# Prediction: the exchange curves for electrons twice as heavy

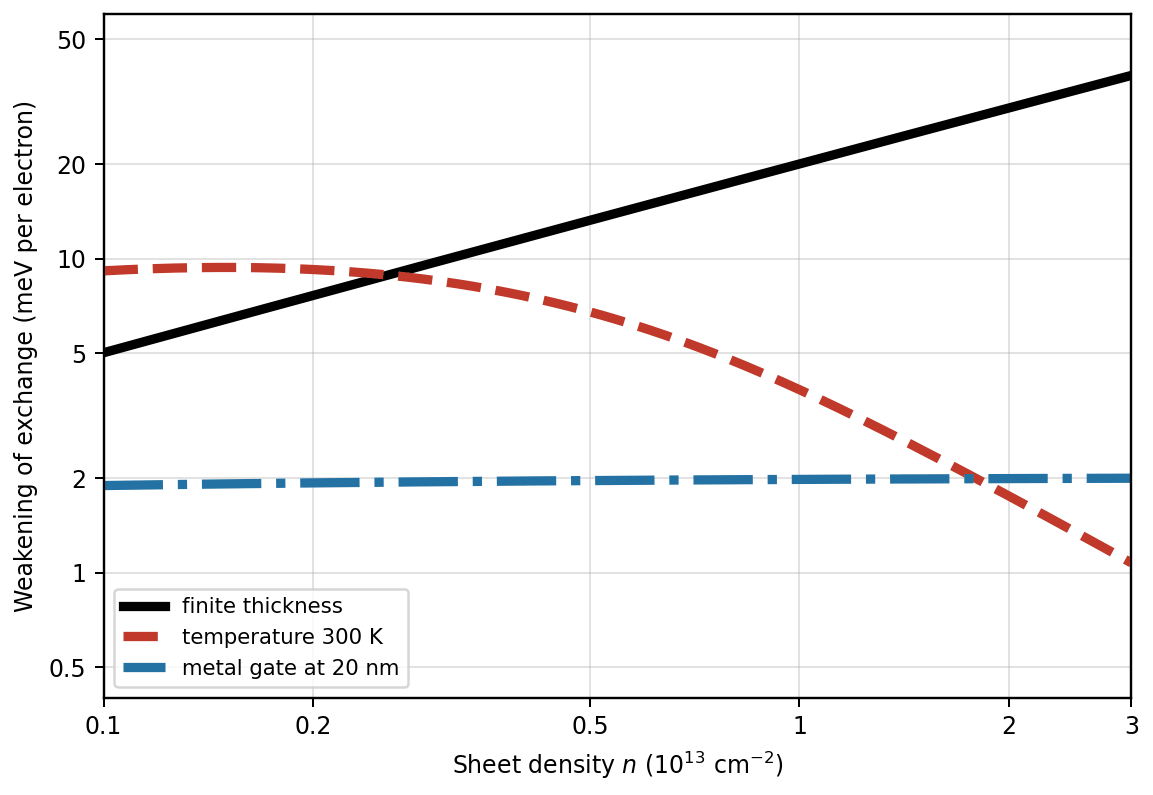

Exchange lowers the energy of electrons because equal spins avoid each other. The curves show how much of this lowering is lost in a model electron layer at a semiconductor interface, with each effect calculated separately in first order. The electron mass is 0.2 free-electron masses.

Find the top of the red dashed curve, near $n = 0.15$ on the axis. Two explanations could fix its position:

- **Spacing:** the top marks a particular distance between electrons.
- **Energy ratio:** the top marks a particular value of $k_BT/E_F$, where $k_BT$ is the thermal energy and $E_F$ the Fermi energy.

Along this one curve, density changes both quantities together. Mass separates them: $E_F \propto n/m$, while the spacing depends on $n$ alone.

**The test.** Recalculate the figure with the mass $m$ doubled, keeping 300 K. If spacing decides, the red top stays at its density.

**My prediction is that it moves.** The fraction of exchange lost to heat depends only on $k_BT/E_F$. Doubling $m$ halves $E_F$, and doubling $n$ restores it. The full exchange energy is independent of mass and grows as $\sqrt n$. Each point of the red curve should therefore move to twice its density and $\sqrt2$ times its height. On these logarithmic axes, the curve slides without changing shape. Its top should land near $n = 0.3$; read the present height and multiply by 1.4 to place it.

The blue line should stay put, since mass does not enter the gate effect. Follow the red curve to its crossing with blue: after the slide, that crossing should lie beyond the right edge. The black line should sink, because heavier electrons form a thinner layer.

**A control.** Keep the doubled mass and lower the temperature to 150 K. The energy ratio is then restored at every density, so the red curve should return exactly to where it is drawn now.